Question: DVD† or D†VD for Slater–Koster f-orbital blocks?

I am building the Ce 4f–O 2p hoppings of fluorite CeO₂ from Wigner matrices. Which side takes the dagger, and does it matter?

Answer

It is DVD†. Here is the wrong route first, then the repair.

The unit vector u = (L, M, N) = (sin β cos α, sin β sin α, cos β) points from the first atom to the second. The active rotation R = Rz(α)Ry(β) takes ẑ to u. With Condon–Shortley phases,

Dˡ(m,μ) = ⟨ℓm|R|ℓμ⟩ = exp(−imα) dˡ(m,μ),

and the bond-frame orbitals are |ℓμ;u⟩ = R|ℓμ⟩. Axial and mirror symmetry make the two-centre block V diagonal in μ, with entries V(|μ|), |μ| ≤ min(ℓ,ℓ′). That gives min(ℓ,ℓ′)+1 integrals: σ, π, δ, φ for f–f.

The wrong attempt

Expand the crystal-frame orbitals as

|ℓm⟩ = Σ_μ Dˡ(μ,m)|ℓμ;u⟩,  (1, wrong)

so E = D†VD. The σ component of |3,m⟩ is then d³(0,m), equal for m = ±2. Since f_xyz ∝ |3,2⟩ − |3,−2⟩, the wrong answer follows: f_xyz forms no σ bond in any direction.

The symptom

Cerium has eight oxygen neighbours along (±1, ±1, ±1), and the lobes of f_xyz point straight at them. Moreover, α cancels from D†VD, so four different bonds receive the same block, breaking cubic symmetry. Testing a bond along +z misses this, since both orders return V.

The faulty line

Line (1) applies R to the bond orbitals, whereas returning to the crystal frame takes R⁻¹. Its block belongs to a bond along R⁻¹ẑ = (−sin β, 0, cos β).

The mended derivation

Unitarity gives |ℓm⟩ = Σ_μ Dˡ(m,μ)*|ℓμ;u⟩, hence

E(ℓm,ℓ′m′) = Σ_μ Dˡ(m,μ) V(|μ|) Dˡ′(m′,μ)*.  (2)

For real orbitals, write an f function as a harmonic cubic F, normalised like z(5z² − 3r²)/2. In the bond frame, the σ function equals 1 on the axis, the π functions such as √(3/8) x(5z² − r²) have transverse slope √6 there, and δ and φ have neither value nor slope. So F has σ component F(u) and π components given by its transverse gradient over √6. Projecting pᵢ likewise and using u·∇F = 3F turns (2) into

E(F,i) = uᵢF Vσ + (∂ᵢF − 3uᵢF)Vπ/√6,  (3)

evaluated at u. For F = √15 xyz,

E(xyz,x) = MN[√15 L²Vσ + √(5/2)(1 − 3L²)Vπ],

and the σ component alone gives E(s,xyz) = √15 LMN V(sfσ).

The size of the error

Take a spinless one-electron CeO₈ model with orthonormal orbitals, no O–O hopping, and degenerate f levels lying Δ above degenerate p levels. Assume Vσ = 0.7 eV and Vπ = −0.3 eV, and identify Δ with the 3 eV O 2p–Ce 4f gap (compiled value, Tran 2019).

Eliminating the p amplitudes shifts each f level up by

ε = √(Δ²/4 + g) − Δ/2,

where g is an eigenvalue of ΣEE†, summed over the eight bonds. Cubic symmetry and (3) give:

• a₂u (xyz, single): g = 40Vσ²/9, ε = 0.604 eV
• t₁u (z³ type, triple): g = 32Vσ²/27 + 8Vπ²/9, ε = 0.206 eV
• t₂u (z(x² − y²) type, triple): g = 40Vπ²/9, ε = 0.128 eV

The wrong blocks instead give seven distinct shifts: 0, 0.021, 0.103, 0.128, 0.177, 0.368 and 0.742 eV. Both versions have Σg = 8(Vσ² + 2Vπ²), so this sum rule also misses the slip.

The misdirected bonds have M = 0 and |LN| = √2/3, leaving f_xyz with |E(xyz,y)| = √5|Vπ|/3 and g = 40Vπ²/9. Its shift in this model falls from 0.604 to 0.128 eV, an error of 0.476 eV, or 79%.

As Vπ varies at fixed Vσ = 0.7 eV and Δ = 3 eV, the correct f_xyz shift in the plot stays at 0.604 eV, since that orbital forms only σ bonds, while the t₁u shift draws on both integrals. The wrong f_xyz shift coincides with the correct t₂u curve and vanishes at Vπ = 0. It meets the correct value only at |Vπ| = Vσ, far from the assumed Vπ = −0.3 eV.

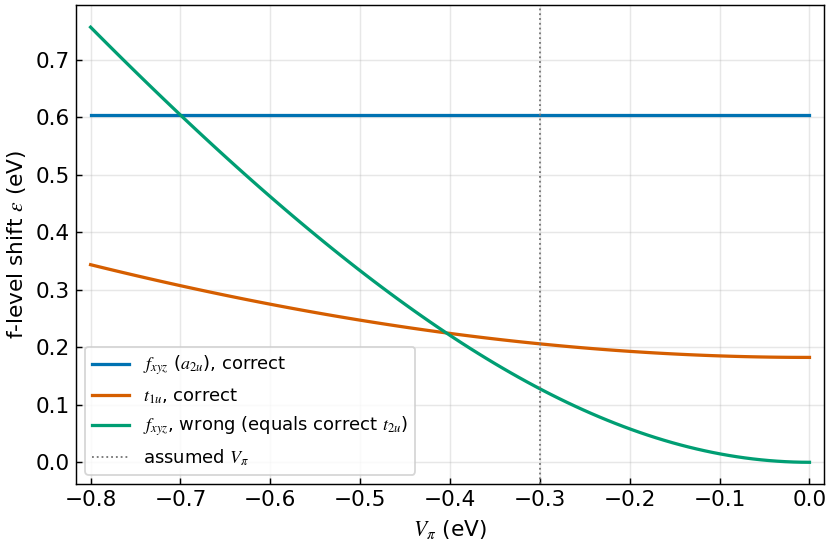

